# The Hylleraas functional as an upper bound to the second-order energy

The second-order energy of the lowest state of a Hamiltonian is the minimum of a quadratic functional, the Hylleraas functional $J_2$. Every admissible trial function therefore gives an upper bound to that energy. Evaluating the bound takes the unperturbed ground state and a few integrals, with no sum over excited states. For the hydrogen atom in a uniform electric field, a trial function with two linear parameters reaches the minimum and gives the polarisability $9/2$ in atomic units.

## 1. Premises and conventions

The Hamiltonian is $H(\lambda)=H_0+\lambda V$ with a real parameter $\lambda$. The scalar product $\langle u|v\rangle$ is antilinear in its first argument, and $\Vert u\Vert^2=\langle u|u\rangle$. We use four premises.

- **P1.** $H_0$ is self-adjoint. The lowest point of its spectrum is a nondegenerate eigenvalue $E_0$ with normalised eigenfunction $\psi_0$.
- **P2.** The rest of the spectrum, discrete or continuous, lies at or above $E_0+\Delta$, with a gap $\Delta>0$.
- **P3.** $V$ is Hermitian, and $V\psi_0$ has a finite norm.
- **P4.** A trial function $f$ lies in the domain of $H_0$, so that $f$ and $H_0f$ have finite norms. It need not be normalised or orthogonal to $\psi_0$.

Two abbreviations run through the derivation:

$$A=H_0-E_0,\qquad Q=1-|\psi_0\rangle\langle\psi_0| .$$

The operator $A$ measures energy from the unperturbed ground level, and $Q$ projects onto the functions orthogonal to $\psi_0$.

Split any $u$ in the domain of $H_0$ as $u=\psi_0\langle\psi_0|u\rangle+Qu$. Since $A\psi_0=0$ and $A$ is self-adjoint, the part along $\psi_0$ drops out on both sides of $\langle u|A|u\rangle$. On the remaining subspace the spectrum of $A$ lies at or above $\Delta$, by P1 and P2. The spectral theorem then gives

$$\langle u|A|u\rangle=\langle Qu|A|Qu\rangle\ \ge\ \Delta\,\Vert Qu\Vert^2\ \ge\ 0. \tag{1}$$

For the same reason $A$ has a bounded inverse on that subspace. We call it $G$. Its spectrum lies between $0$ and $1/\Delta$, so

$$0\ \le\ \langle v|G|v\rangle\ \le\ \frac{\Vert v\Vert^2}{\Delta}\qquad\text{for } \langle\psi_0|v\rangle=0. \tag{2}$$

## 2. The perturbation equations

Write the eigenvalue and eigenfunction of $H(\lambda)$ as power series,

$$E=E_0+\lambda E_1+\lambda^2E_2+\dots,\qquad \psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\dots,$$

with intermediate normalisation, $\langle\psi_0|\psi_k\rangle=0$ for $k\ge1$. The series are formal: their coefficients are defined by matching powers of $\lambda$ in $H\psi=E\psi$, and no convergence is assumed. The first and second powers give

$$A\psi_1+(V-E_1)\psi_0=0, \tag{3}$$

$$A\psi_2+(V-E_1)\psi_1=E_2\psi_0. \tag{4}$$

Take the scalar product of (3) with $\psi_0$. The term with $A$ vanishes, which leaves $E_1=\langle\psi_0|V|\psi_0\rangle$. Now define the source function

$$\chi=(V-E_1)\psi_0 .$$

It has a finite norm by P3, and the value of $E_1$ makes it orthogonal to $\psi_0$. Equation (3) becomes

$$A\psi_1=-\chi. \tag{5}$$

Its unique solution orthogonal to $\psi_0$ is $\psi_1=-G\chi$. The premises thus guarantee that $\psi_1$ exists and lies in the domain of $H_0$, whether or not we can write it down.

Next take the scalar product of (4) with $\psi_0$. The term with $A$ vanishes again, and the Hermitian operator $V-E_1$ can be moved onto $\psi_0$. This gives $E_2=\langle\chi|\psi_1\rangle$. Substituting (5) for $\chi$ gives a second form:

$$E_2=\langle\chi|\psi_1\rangle=-\langle\psi_1|A|\psi_1\rangle . \tag{6}$$

By (1), $E_2$ is real and not positive.

## 3. Where the functional comes from

Replace the unknown $\psi_1$ by a trial function $f$ and form $\Psi=\psi_0+\lambda f$. In this section we also take $\langle f|V|f\rangle$ to be finite. Subtract the first two terms of the energy series from the Hamiltonian, so that $H-E_0-\lambda E_1=A+\lambda(V-E_1)$, and expand the expectation value in $\Psi$.

Every term in which $A$ acts on $\psi_0$ is zero, and so is $\langle\psi_0|V-E_1|\psi_0\rangle$. The two cross terms of $V-E_1$ are complex conjugates of each other. What remains is

$$\langle\Psi|H-E_0-\lambda E_1|\Psi\rangle=\lambda^2J_2[f]+\lambda^3\langle f|V-E_1|f\rangle ,$$

where the coefficient of $\lambda^2$ is the **Hylleraas functional**

$$J_2[f]=\langle f|H_0-E_0|f\rangle+2\,\mathrm{Re}\,\langle f|V-E_1|\psi_0\rangle . \tag{7}$$

Because $\Vert\Psi\Vert^2=1+O(\lambda)$, dividing by the norm leaves the coefficient of $\lambda^2$ unchanged:

$$\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}=E_0+\lambda E_1+\lambda^2J_2[f]+O(\lambda^3).$$

So $J_2[f]$ is the second-order coefficient of the Rayleigh quotient of $\Psi$. We now compare it with $E_2$ directly, using P1 to P4 and making no assumption about the spectrum of $H(\lambda)$.

## 4. Proof of the bound

In the short notation, $J_2[f]=\langle f|A|f\rangle+2\,\mathrm{Re}\,\langle f|\chi\rangle$. Let

$$d=f-\psi_1$$

be the error of the trial function. It lies in the domain of $H_0$ because $f$ and $\psi_1$ do.

**Step 1: expand.** Since $A$ is self-adjoint, $\langle\psi_1|A|f\rangle$ is the complex conjugate of $\langle f|A|\psi_1\rangle$. Hence

$$\langle d|A|d\rangle=\langle f|A|f\rangle-2\,\mathrm{Re}\,\langle f|A|\psi_1\rangle+\langle\psi_1|A|\psi_1\rangle .$$

**Step 2: remove $\psi_1$ from the cross term.** By (5), $\langle f|A|\psi_1\rangle=-\langle f|\chi\rangle$. The first two terms on the right therefore add up to $J_2[f]$.

**Step 3: identify the last term.** By (6) it equals $-E_2$. Thus $\langle d|A|d\rangle=J_2[f]-E_2$.

**Step 4: use the sign of $A$.** Inequality (1) with $u=d$ gives the result:

$$\boxed{\,J_2[f]-E_2=\langle d|H_0-E_0|d\rangle\ \ge\ \Delta\,\Vert Qd\Vert^2\ \ge\ 0\,} \tag{8}$$

The unknown $\psi_1$ appears in the proof but not in the definition (7). We can therefore compute the upper bound $J_2[f]$ without solving (5).

## 5. Consequences

**Equality.** If $J_2[f]=E_2$, then (8) forces $Qd=0$, so $f$ differs from $\psi_1$ by a multiple of $\psi_0$. Conversely, such a $d$ is annihilated by $A$ and gives equality. Hence $E_2$ is the minimum of $J_2$. Adding a multiple of $\psi_0$ to any $f$ leaves $J_2$ unchanged, which is why P4 needs no orthogonality condition.

**Quadratic error.** For $f=\psi_1+t\,u$ with a fixed function $u$ and a number $t$, equation (8) gives $J_2-E_2=|t|^2\langle u|A|u\rangle$. Halving the error of the trial function divides the error of the energy by four.

**The role of the lowest state.** Steps 1 to 3 use (5), (6) and self-adjointness. Step 4 uses the premise that $E_0$ is the bottom of the spectrum. Suppose instead that $\psi_0$ is an excited state for which (5) has a solution, and that $\varphi$ is a normalised eigenfunction of $H_0$ with eigenvalue $E_\varphi<E_0$. Then $f=\psi_1+t\varphi$ gives

$$J_2[f]-E_2=|t|^2\,(E_\varphi-E_0).$$

This is negative for $t\neq0$ and falls without limit as $|t|$ grows. The unrestricted functional of such an excited state has no minimum.

**An error limit from the residual.** Define the residual of the first-order equation,

$$\rho=Af+\chi .$$

It can be computed from $f$, and by (5) it equals $Ad$. It is therefore orthogonal to $\psi_0$, and $Qd=G\rho$. It follows that $\langle d|A|d\rangle=\langle\rho|G|\rho\rangle$. Combining (2) with (8) encloses the error from both sides:

$$\Delta\,\Vert Qd\Vert^2\ \le\ J_2[f]-E_2\ \le\ \frac{\Vert\rho\Vert^2}{\Delta}. \tag{9}$$

In particular, a trial function with $\rho=0$ gives $J_2[f]=E_2$.

## 6. Linear trial functions

Choose functions $f_1,\dots,f_n$ that satisfy P4 and whose projections $Qf_i$ are linearly independent. Put $f=\sum_i c_if_i$ and define a matrix $M$ and a column $s$ by

$$M_{ij}=\langle f_i|A|f_j\rangle,\qquad s_i=\langle f_i|\chi\rangle .$$

The matrix is Hermitian. It is also positive definite, because $c^\dagger Mc\ge\Delta\Vert Qf\Vert^2$ by (1), and $Qf\ne0$ for any nonzero column $c$. So $M^{-1}$ exists and we can complete the square:

$$J_2=c^\dagger Mc+2\,\mathrm{Re}\,(c^\dagger s)=(c+M^{-1}s)^\dagger M\,(c+M^{-1}s)-s^\dagger M^{-1}s .$$

The first term on the right is non-negative and vanishes at $c=-M^{-1}s$. The best coefficients thus solve a linear system, and the best bound follows from them:

$$Mc=-s,\qquad E_2\le J_2^{\min}=-s^\dagger M^{-1}s. \tag{10}$$

For a single function this reads $c_1=-s_1/M_{11}$ and $J_2^{\min}=-|s_1|^2/M_{11}$. Adding a function to the set cannot raise the minimum, since the previous best trial function remains available with the new coefficient set to zero.

## 7. The gradient form for a local Hamiltonian

We now add a fifth premise.

- **P5.** The system is one particle of mass $m$ with $H_0=-(\hbar^2/2m)\nabla^2+U(\mathbf r)$. Both $U$ and $V$ act by multiplication with real functions.

The complex conjugate of $\psi_0$ is then an eigenfunction with the same nondegenerate eigenvalue, so we can choose $\psi_0$ real. Averages over the ground-state density are written $\langle X\rangle_0=\int\psi_0^2\,X\,d^3r$.

Take the trial function in the product form $f=g\psi_0$. The product rule gives

$$\nabla^2(g\psi_0)=g\,\nabla^2\psi_0+2\,\nabla g\cdot\nabla\psi_0+\psi_0\nabla^2g .$$

In $A(g\psi_0)$, the terms in which $g$ is not differentiated add up to $g\,A\psi_0=0$. This removes the potential $U$ and leaves

$$A(g\psi_0)=-\frac{\hbar^2}{2m}\left(\psi_0\nabla^2g+2\,\nabla\psi_0\cdot\nabla g\right). \tag{11}$$

Multiplied by $\psi_0$, the bracket becomes the divergence $\nabla\cdot(\psi_0^2\nabla g)$. For two functions $g_i$ and $g_j$ we therefore have

$$\langle g_i\psi_0|A|g_j\psi_0\rangle=-\frac{\hbar^2}{2m}\int g_i^*\,\nabla\cdot(\psi_0^2\nabla g_j)\,d^3r .$$

We require that the flux of $g_i^*\psi_0^2\nabla g_j$ tend to zero through a sphere growing to infinity and through small spheres shrinking onto any singular points. Integration by parts then leaves no surface term:

$$\langle g_i\psi_0|A|g_j\psi_0\rangle=\frac{\hbar^2}{2m}\,\langle\nabla g_i^*\cdot\nabla g_j\rangle_0 . \tag{12}$$

With $g_i=g_j=g$, the functional takes the form

$$J_2[g\psi_0]=\frac{\hbar^2}{2m}\,\langle|\nabla g|^2\rangle_0+2\,\mathrm{Re}\,\langle g^*(V-E_1)\rangle_0 . \tag{13}$$

In units with $\hbar=m=1$ the first term is $\tfrac12\langle|\nabla g|^2\rangle_0$. The unperturbed system enters (13) through its mass and its ground-state density.

## 8. The polarisability of hydrogen

### Model and units

Consider a nonrelativistic, spinless electron of charge $-e$ and mass $m$, bound to a fixed point charge $+e$ in a medium of relative permittivity $\varepsilon_r$. The hydrogen atom is the case $m=m_e$, $\varepsilon_r=1$. A uniform static field $F$ along $+z$ adds the potential energy $+eFz$. We measure lengths and energies in the units

$$\ell=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{me^2},\qquad E_*=\frac{\hbar^2}{m\ell^2}=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r\ell},$$

which for hydrogen are the Bohr radius and the hartree. In these units

$$H_0=-\tfrac12\nabla^2-\frac1r,\qquad V=z=r\cos\theta,\qquad \lambda=\frac{eF\ell}{E_*}.$$

The bound levels of $H_0$ are $-1/(2n^2)$ with $n=1,2,\dots$, and the continuum starts at zero. Hence $E_0=-1/2$, $\psi_0=e^{-r}/\sqrt\pi$ and $\Delta=3/8$. The function $z\psi_0$ has a finite norm, so P1, P2, P3 and P5 hold. The density is even in $z$, which gives $E_1=0$ and $\chi=z\psi_0$.

The polarisability $\alpha$ is defined by writing the second-order energy shift as $\lambda^2E_2E_*=-\tfrac12\alpha F^2$. Inserting $\lambda$ gives

$$\alpha=4\pi\varepsilon_0\varepsilon_r\ell^3\,\tilde\alpha,\qquad \tilde\alpha=-2E_2\ \ge\ -2J_2[f]. \tag{14}$$

The minus sign turns the upper bound on $E_2$ into a **lower** bound on the polarisability.

### Trial function and integrals

The source $\chi$ has the angular dependence $\cos\theta$, and $A$ does not mix different spherical harmonics. A part of $f$ with any other spherical harmonic adds nothing to the linear term of $J_2$ and a non-negative amount to the quadratic term, so we leave such parts out. We take $\cos\theta$ times the first two powers of $r$, with real coefficients:

$$f=(a\,z+b\,rz)\,\psi_0,\qquad g_1=z,\quad g_2=rz .$$

The surface terms of Section 7 vanish, because $\psi_0^2$ decays exponentially and the $g_i$ and their gradients are bounded near the origin.

The angular average of $\cos^2\theta$ is $1/3$, and the radial moments are

$$\langle r^k\rangle_0=4\int_0^\infty r^{k+2}e^{-2r}\,dr=\frac{(k+2)!}{2^{k+1}} .$$

For $k=1,2,3,4$ they equal $3/2$, $3$, $15/2$ and $45/2$. The gradients are $\nabla g_1=\hat{\mathbf z}$ and $\nabla g_2=r\,\hat{\mathbf z}+z\,\hat{\mathbf r}$, with $\hat{\mathbf z}\cdot\hat{\mathbf r}=z/r$. Equation (12) gives the matrix elements

$$M_{11}=\tfrac12,\qquad M_{12}=M_{21}=\tfrac12\left\langle r+\frac{z^2}{r}\right\rangle_0=\tfrac23\langle r\rangle_0=1,$$

$$M_{22}=\tfrac12\langle r^2+3z^2\rangle_0=\langle r^2\rangle_0=3 .$$

The source terms are

$$s_1=\langle z^2\rangle_0=\tfrac13\langle r^2\rangle_0=1,\qquad s_2=\langle rz^2\rangle_0=\tfrac13\langle r^3\rangle_0=\tfrac52 .$$

### Minimisation

Collecting the terms and completing the squares,

$$J_2(a,b)=\tfrac12a^2+2ab+3b^2+2a+5b=\tfrac12(a+2b+2)^2+\left(b+\tfrac12\right)^2-\tfrac94 . \tag{15}$$

Both squares vanish at $a=-1$, $b=-1/2$, which is the solution of the linear system (10). The minimum is $-9/4$, and (14) gives $\tilde\alpha\ge9/2$.

### The bound is attained

To decide whether equality holds we compute the residual. Since $\nabla\psi_0=-\hat{\mathbf r}\,\psi_0$, equation (11) becomes

$$A(g\psi_0)=\left(-\tfrac12\nabla^2g+\frac{\partial g}{\partial r}\right)\psi_0 .$$

The Laplacian in spherical coordinates gives $\nabla^2(r^k\cos\theta)=[k(k+1)-2]\,r^{k-2}\cos\theta$. With $k=1$ and $k=2$ we obtain

$$A(z\psi_0)=\cos\theta\,\psi_0,\qquad A(rz\psi_0)=(2r-2)\cos\theta\,\psi_0 .$$

Both have finite norms, as P4 demands. Adding $\chi=r\cos\theta\,\psi_0$ to $Af$ gives

$$\rho=(p+qr)\cos\theta\,\psi_0,\qquad p=a-2b,\quad q=2b+1. \tag{16}$$

At $a=-1$, $b=-1/2$ both $p$ and $q$ are zero. The minimising trial function solves (5) and, being odd in $z$, is orthogonal to $\psi_0$. It is therefore $\psi_1$ itself:

$$\psi_1=-\left(z+\tfrac12rz\right)\psi_0,\qquad E_2=-\tfrac94,\qquad \tilde\alpha=\tfrac92 . \tag{17}$$

## 9. Numerical illustration

We compare the two-term trial function with each of its terms optimised separately. The one-function form of (10) gives $a=-2$ when $b=0$, and $b=-5/6$ when $a=0$.

The coefficient $a$ is varied in the figure, which shows $J_2(a,b)$ from (15) with $b$ held at $0$, $-1/2$ and $-5/6$. Each parabola has its minimum at $a=-2b-2$, at a height $(b+\tfrac12)^2$ above $E_2=-9/4$, so every point on it is an upper bound to $E_2$. Only the curve for $b=-1/2$ touches that level, at $a=-1$, where the trial function equals $\psi_1$.

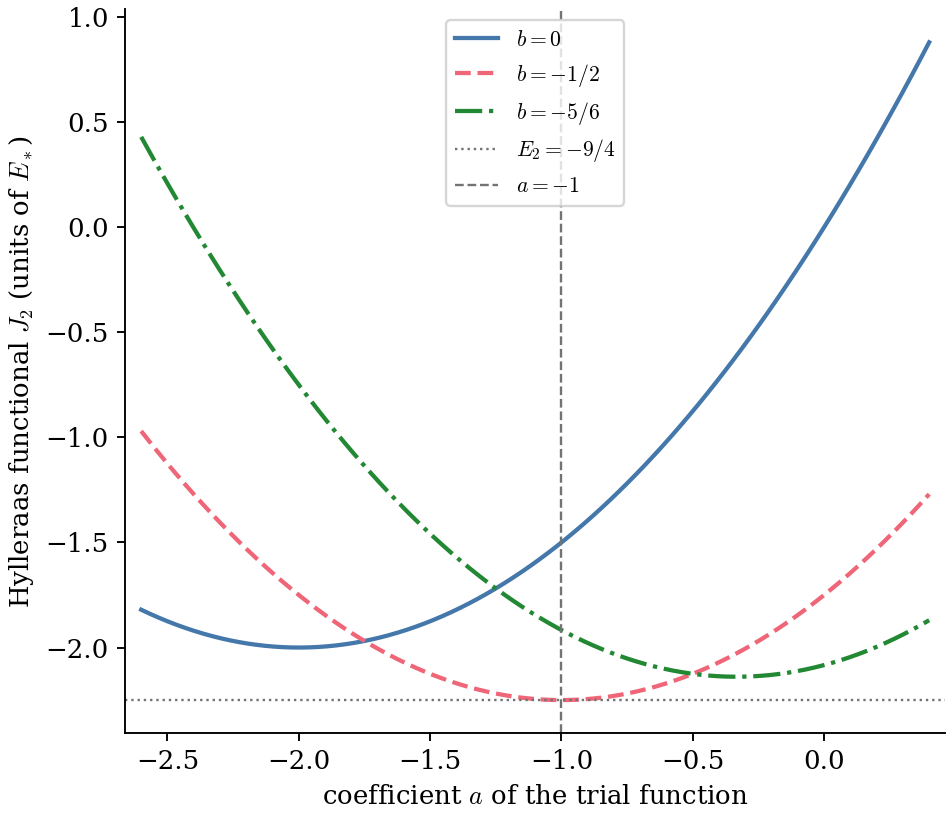

To evaluate both sides of (9), write $\delta_a=a+1$ and $\delta_b=b+\tfrac12$. The error is $d=(\delta_az+\delta_brz)\psi_0$, which is odd in $z$, so $Qd=d$. The moments of Section 8 give

$$\Vert d\Vert^2=\delta_a^2+5\,\delta_a\delta_b+\tfrac{15}{2}\,\delta_b^2,\qquad \Vert\rho\Vert^2=\tfrac13\left(p^2+3pq+3q^2\right).$$

| Trial $g$ | $J_2$ | Lower bound $-2J_2$ | $\Delta\Vert d\Vert^2$ | $J_2-E_2$ | $\Vert\rho\Vert^2/\Delta$ |
|---|---|---|---|---|---|
| $-2z$ | -2.000 | 4.000 | 0.141 | 0.250 | 0.889 |
| $-\tfrac56rz$ | -2.083 | 4.167 | 0.062 | 0.167 | 0.691 |
| $-z-\tfrac12rz$ | -2.250 | 4.500 | 0 | 0 | 0 |

In each of the first two rows the error $J_2-E_2$ lies between its neighbours, as (9) requires. The one-term trial functions recover 88.9 % and 92.6 % of the polarisability. Without any knowledge of $\psi_1$, the bound and the residual of the second row already place $\tilde\alpha$ between 4.167 and 5.549.

Equation (14) converts $\tilde\alpha=9/2$ into physical units. We do this for hydrogen and for the same Coulomb problem read as a model donor in a semiconductor. The model donor has one isotropic parabolic band with an assumed effective mass of 0.3 $m_e$ and an assumed relative permittivity of 12, so its values are those of the model. The field at the centre, which for the donor is the macroscopic field inside the medium, is 10 kV/cm.

| Quantity | Hydrogen | Model donor |
|---|---|---|
| Length unit $\ell$ (nm) | 0.0529 | 2.12 |
| Energy unit $E_*$ (eV) | 27.2 | 0.0567 |
| Field parameter $\lambda$ | 1.94 × 10⁻⁶ | 0.0373 |
| Polarisability volume $\alpha/(4\pi\varepsilon_0)$ (nm³) | 6.67 × 10⁻⁴ | 512 |
| Upper bound to the second-order shift from $g=-2z$ (meV) | −2.06 × 10⁻⁷ | −0.158 |
| Second-order shift $-\tfrac12\alpha F^2$ (meV) | −2.32 × 10⁻⁷ | −0.178 |

Since $\ell\propto\varepsilon_r/m$, equation (14) makes the polarisability proportional to $\varepsilon_r^4/m^3$, and that of the model donor is 7.68 × 10⁵ times that of hydrogen. In both columns the one-term value lies above the second-order shift, and the two-term trial function closes the difference.